# The s-wave assumption in the Low correction

## Premises and conventions

Set $\hbar=c=1$ and keep $\mu_0$ in the magnetic formulas. An electron of mass $m$ is bound in the 1s state. The nucleus consists of a charged body, with charge $Ze$ and spin moment $\boldsymbol\mu_c$, and a neutron with moment $\mu_n\boldsymbol\sigma$, where $\boldsymbol\sigma$ are its Pauli matrices. The vector $\mathbf r=r\hat{\mathbf r}$ runs from the charged body to the neutron.

Angle brackets denote the average in the nuclear ground state of spin $I$ and projection $I$. The nuclear moment is $\mu=\langle\mu_{c,z}+\mu_n\sigma_z\rangle$. The correction $\delta$ to the hyperfine splitting is defined by $\Delta E=\Delta E_F(1+\delta)$, where $\Delta E_F$ belongs to a point nucleus of the same charge, spin and moment.

1. Both bodies are points. The nuclear magnetism is that of their spins, with no convection current.
2. The bodies are held fixed while the electron state is found, and the nuclear average is taken afterwards. The electron cloud is therefore centred on the charged body: in deuterium it follows the proton.
3. The electron current is taken at leading order in $Z\alpha$, with $g=2$ and no reduced-mass factor. The hyperfine interaction is treated in first order, and $\delta$ to first order in $\lambda r$, where $\lambda=Z\alpha m$.
4. The relative motion of the two bodies is an s wave.

Premise 4 is the one to be dropped. Premises 1–3 hold throughout.

## Field of the electron at the neutron

The 1s current is $\nabla\times\mathbf M$, with the magnetisation

$$\mathbf M=\mathbf M_0 f(r),\qquad f=e^{-2\lambda r},\qquad \mathbf M_0=-\mu_B\frac{\lambda^3}{\pi}\boldsymbol\sigma_e .$$

Here $\mu_B>0$ is the Bohr magneton and $\boldsymbol\sigma_e$ are the electron's Pauli matrices.

Write $\mathbf B=\mu_0(\mathbf M+\mathbf H)$, with $\nabla\times\mathbf H=0$ and $\nabla\cdot\mathbf H=-\nabla\cdot\mathbf M$. Both equations are solved by $\mathbf H=-\nabla(\mathbf M_0\cdot\nabla w)$ if $\nabla^2w=f$. Gauss's theorem gives

$$w'=\frac r3\,\bar f,\qquad w''=f-\frac23\bar f,\qquad \bar f(r)=\frac{3}{r^3}\int_0^r f(s)\,s^2\,ds .$$

Thus $\mathbf H=-\tfrac13\bar f\,\mathbf M_0+(\bar f-f)\,\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf M_0)$, which vanishes at infinity, and

$$\mathbf B=\frac23\mu_0\left\{f\,\mathbf M_0+\frac{\bar f-f}{2}\left[3\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf M_0)-\mathbf M_0\right]\right\}.\tag{1}$$

The first term is the contact field. The second is the field of a central dipole of moment $\tfrac{4\pi}{3}r^3(\bar f-f)\mathbf M_0$, which is the excess of the magnetisation inside radius $r$ over its local value, integrated over that sphere.

To first order $f=1-2\lambda r$ and $\bar f=1-\tfrac32\lambda r$, so

$$\mathbf B=\frac23\mu_0\left\{(1-2\lambda r)\,\mathbf M_0+\frac{\lambda r}{4}\left[3\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf M_0)-\mathbf M_0\right]\right\}.\tag{2}$$

The dipole term is of the same order in $\lambda r$ as the decrease of the contact term.

## The hyperfine energy

The charged body sits in the field $\mathbf B(0)$ and the neutron in $\mathbf B(\mathbf r)$. With (2), the energy $-\boldsymbol\mu_c\cdot\mathbf B(0)-\mu_n\boldsymbol\sigma\cdot\mathbf B(\mathbf r)$ becomes

$$H_{\rm hf}=-\frac23\mu_0\,\mathbf M_0\cdot\left[\boldsymbol\mu_c+\mu_n\boldsymbol\sigma-2\lambda r\,\mu_n\left(\boldsymbol\sigma-\frac18\mathbf T\right)\right],\qquad \mathbf T=3\hat{\mathbf r}(\hat{\mathbf r}\cdot\boldsymbol\sigma)-\boldsymbol\sigma .$$

The first two terms in the bracket give $\Delta E_F$. Each term is a nuclear vector operator, so by the Wigner–Eckart theorem it is proportional to $\mathbf I$ within the ground multiplet. Hence $\delta$ is a ratio of $z$ components, with a scalar and a tensor part:

$$\delta=\delta_S+\delta_T,\qquad \delta_S=-2\lambda\frac{\mu_n}{\mu}\langle r\sigma_z\rangle,\qquad \delta_T=\frac{\lambda}{4}\frac{\mu_n}{\mu}\langle rT_z\rangle .\tag{3}$$

Premise 4 has not yet been used.

## Where the s wave enters

In an s wave the direction $\hat{\mathbf r}$ is isotropic and independent of the spins. The angular average of $3\hat{\mathbf r}(\hat{\mathbf r}\cdot\boldsymbol\sigma)$ is then $\boldsymbol\sigma$, and $\delta_T=0$.

Model the deuteron as a spin triplet in an s wave, so that $Z=1$, $\mu=\mu_d$ and $\langle r\sigma_z\rangle=\langle r_{pn}\rangle$. Equation (3) reduces to the Low correction

$$\delta_d=-2\alpha m\,\frac{\mu_n}{\mu_d}\,\langle r_{pn}\rangle .$$

For the zero-range wave function $e^{-\kappa_d r}/r$ the radial probability density is $2\kappa_d e^{-2\kappa_d r}$. Then $\langle r_{pn}\rangle=1/(2\kappa_d)$ and

$$\delta_d=-\frac{\mu_n}{\mu_d}\,\frac{\alpha m}{\kappa_d},\qquad \kappa_d=\sqrt{2m_rE_d},\tag{4}$$

with $m_r$ the proton–neutron reduced mass and $E_d$ the binding energy. For the assumed values $E_d=2.2$ MeV and $\mu_n/\mu_d=-2.2$, the model gives $\delta_d=+181$ ppm.

An elastic Zemach term is $-2\lambda r_Z$, with $r_Z$ the mean distance between points drawn from fixed, non-negative charge and magnetisation densities. It is therefore negative. The result (4) is positive because the weakened field acts on a moment that opposes the total moment.

## Dropping the s wave

Take a spinless charged body, the core, and put the neutron in a single orbit with quantum numbers $l$ and $j=I$. Then $\mu=\mu_n\langle\sigma_z\rangle$, and $\mu_n$ cancels from (3). The radial and angular averages factorise:

$$\delta=-2\lambda\langle r\rangle\left(1-\frac t8\right),\qquad t=\frac{\langle T_z\rangle}{\langle\sigma_z\rangle},\qquad \frac{\delta_T}{\delta_S}=-\frac t8 .\tag{5}$$

The ratio $\delta_T/\delta_S$ is independent of the radial wave function.

**Orbits with $j=l+\tfrac12$.** The state of highest projection is $Y_{ll}$ times spin up. Hence $\langle\sigma_z\rangle=1$ and $\langle T_z\rangle=3\langle\cos^2\theta\rangle-1$, with $\theta$ the polar angle of $\mathbf r$. The weight $|Y_{ll}|^2\propto\sin^{2l}\theta$ gives $\langle\cos^2\theta\rangle=1/(2l+3)$, so

$$t=-\frac{2l}{2l+3},\qquad \frac{\delta_T}{\delta_S}=\frac{l}{4(2l+3)} .\tag{6}$$

The ratio vanishes for $l=0$, equals $1/20$ for $p_{3/2}$, and tends to $1/8$ at large $l$.

The sign can be read from (2). For $\mathbf M_0$ along $z$, the relative change of $B_z$ is $-\tfrac32\lambda r$ on the axis and $-\tfrac94\lambda r$ at the equator, against the isotropic mean $-2\lambda r$. For $l>0$ the weight $\sin^{2l}\theta$ favours the equator, where the field is weaker.

**The $p_{1/2}$ orbit.** This state is $\boldsymbol\sigma\cdot\hat{\mathbf r}$ applied to the spin-up s state. The identity

$$(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\sigma_z\,(\boldsymbol\sigma\cdot\hat{\mathbf r})=2\cos\theta\,(\boldsymbol\sigma\cdot\hat{\mathbf r})-\sigma_z$$

gives $\langle\sigma_z\rangle=-\tfrac13$. The operator $\cos\theta\,(\boldsymbol\sigma\cdot\hat{\mathbf r})$ commutes with $\boldsymbol\sigma\cdot\hat{\mathbf r}$ and keeps its s-wave average $\tfrac13$. So $\langle T_z\rangle=\tfrac43$, $t=-4$ and $\delta_T/\delta_S=\tfrac12$. At $l=1$ the choice of $j$ changes the ratio by a factor of ten.

## Size in $^9\mathrm{Be}^{3+}$

Model the nucleus as a spinless point core with $Z=4$ and a valence neutron, assumed to occupy the nodeless $p_{3/2}$ orbit. The core is taken as infinitely heavy. It then carries no convection current, as premise 1 requires, and the reduced mass is the neutron mass $m_n$. Equations (5) and (6) give

$$\delta_S=-2Z\alpha m\langle r\rangle,\qquad \delta_T=-\frac1{10}Z\alpha m\langle r\rangle,\qquad \delta=-\frac{21}{10}Z\alpha m\langle r\rangle .\tag{7}$$

The zero-range value of $\langle r\rangle$ does not carry over to $l=1$. Let $u$ be $r$ times the radial wave function, and $\kappa=\sqrt{2m_nE_n}$ for a separation energy $E_n$. The decaying free solution is $u\propto e^{-\kappa r}(1+1/\kappa r)$, and $u^2\propto r^{-2}$ is not integrable at the origin.

Assume instead a square well of radius $R$ and depth $V_0$. With $k^2=2m_n(V_0-E_n)$,

$$u\propto\frac{\sin kr}{kr}-\cos kr\quad(r<R),\qquad u\propto e^{-\kappa r}\left(1+\frac1{\kappa r}\right)\quad(r>R).$$

Put $x=kR$ and $y=\kappa R$. Continuity of $(ru)'/u$ at $R$ requires

$$\frac{x^2\sin x}{\sin x-x\cos x}=-\frac{y^2}{1+y}.$$

The smallest positive root $x$ is the nodeless state and fixes $V_0=(x^2+y^2)/(2m_nR^2)$. With the two pieces of $u$ joined continuously, quadrature gives

$$\langle r\rangle=\frac{\int_0^\infty r\,u^2\,dr}{\int_0^\infty u^2\,dr}.$$

Assume $E_n=1.7$ MeV, so that $\kappa=0.286\ \mathrm{fm}^{-1}$. For three assumed radii the model gives:

| $R$ (fm) | $V_0$ (MeV) | $\langle r\rangle$ (fm) | $\delta_S$ (ppm) | $\delta_T$ (ppm) | $\delta$ (ppm) |
|---|---|---|---|---|---|
| 2.5 | 36.3 | 2.75 | −415 | −20.8 | −436 |
| 3.0 | 26.1 | 3.13 | −473 | −23.6 | −497 |
| 3.5 | 20.0 | 3.49 | −528 | −26.4 | −555 |

Here $\delta$ is negative, opposite in sign to (4), because the neutron carries the whole nuclear moment and $\mu_n/\mu=1$.

For $R=3.0$ fm, dropping the s-wave average adds $\delta_T=-23.6$ ppm to the model's scalar term of $-473$ ppm. By (7), the tensor term increases the magnitude of the correction by one twentieth for every choice of $R$ and $E_n$, given premises 1–3 and the $p_{3/2}$ orbit.

The full correction $\delta$ runs just below the scalar term $\delta_S$, and both grow in magnitude as the well widens. The curves show (7) against $R$ for the $p_{3/2}$ orbit at $Z=4$, with the depth $V_0$ adjusted to keep $E_n=1.7$ MeV. The gap between them is the tensor term, which is smaller in magnitude than the change of $\delta_S$ between $R=2.5$ fm and $R=3.5$ fm.

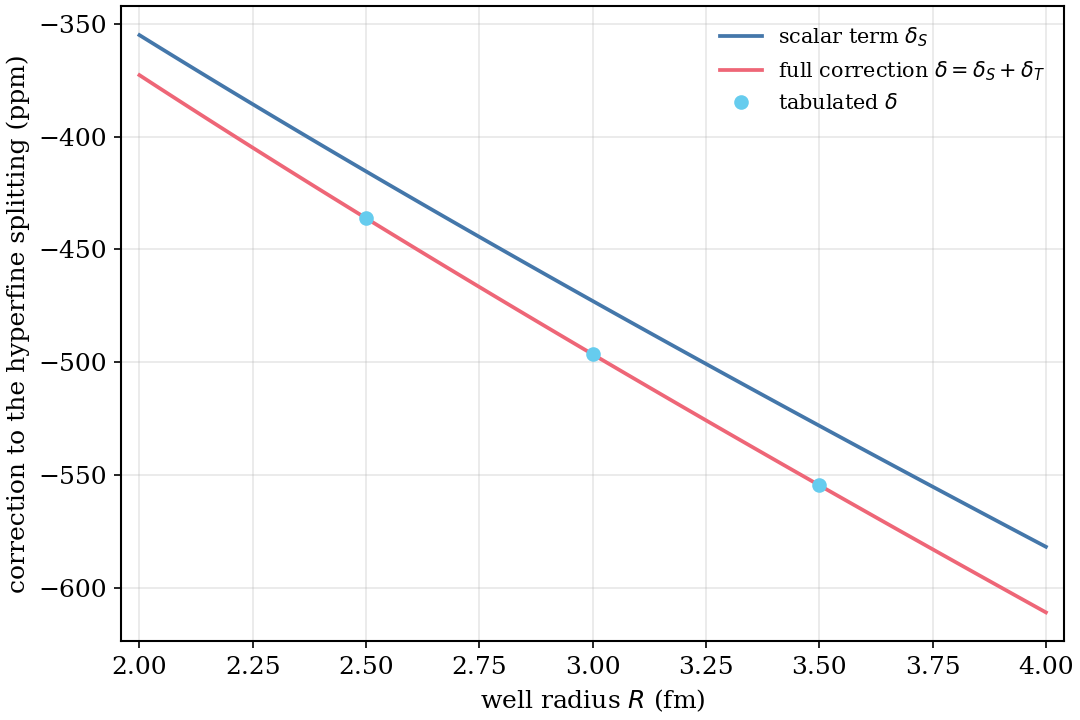

